A hot, semi-transparent wafer may radiate well at low photon energies and hardly at all above some edge $E_c$. To locate that edge without a spectrometer, measure the total emitted flux $M$ on an arbitrary scale while the temperature $T$ varies. Then draw the tangent at one temperature and follow it down to zero flux. An unknown constant factor in $M$ stretches height and slope alike, so the foot of the tangent stays where it is.

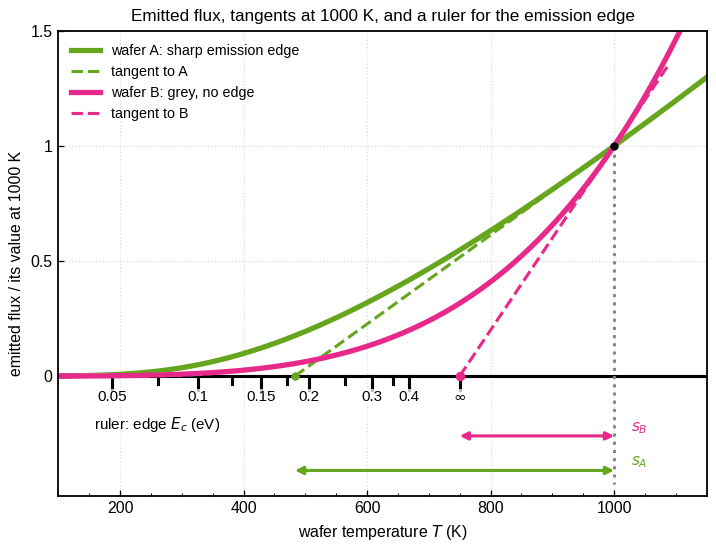

Start with the calculated curve for grey wafer B, whose emissivity is the same at all photon energies. Its tangent at $T_0=1000$ K reaches zero a distance $s_B=250$ K to the left. The ratio $T_0/s$ is the local power $p$ in $M\propto T^p$, and here it gives $1000/250=4$, the Stefan–Boltzmann law.

The green arrow is about 520 K long, so for wafer A $p\approx1000/520\approx1.9$. Heating shifts the thermal spectrum towards higher photon energies, where this wafer cannot emit. What remains is the slower growth below the edge. If the edge lay far below $k_BT$, each emitting mode would carry the classical energy $k_BT$. The flux would then be proportional to $T$, and the foot would move to absolute zero.

Each edge between these limits has its own foot, and the ruler under the axis marks them for 1000 K. Read $E_c$ at the green dot; the unlabelled tick just to its left stands for 0.175 eV.

The spacing of the ruler also shows how far to trust such a reading. Near the green dot, 0.05 eV takes up almost 80 K. Beyond the 0.4 mark, all higher edges share about the same length, so a small error in slope there becomes a large error in $E_c$.

The ruler assumes a constant emissivity below a sharp edge. A gradual fall in emissivity could produce the same tangent, and $p$ would still be right, but $E_c$ would then be only an effective edge.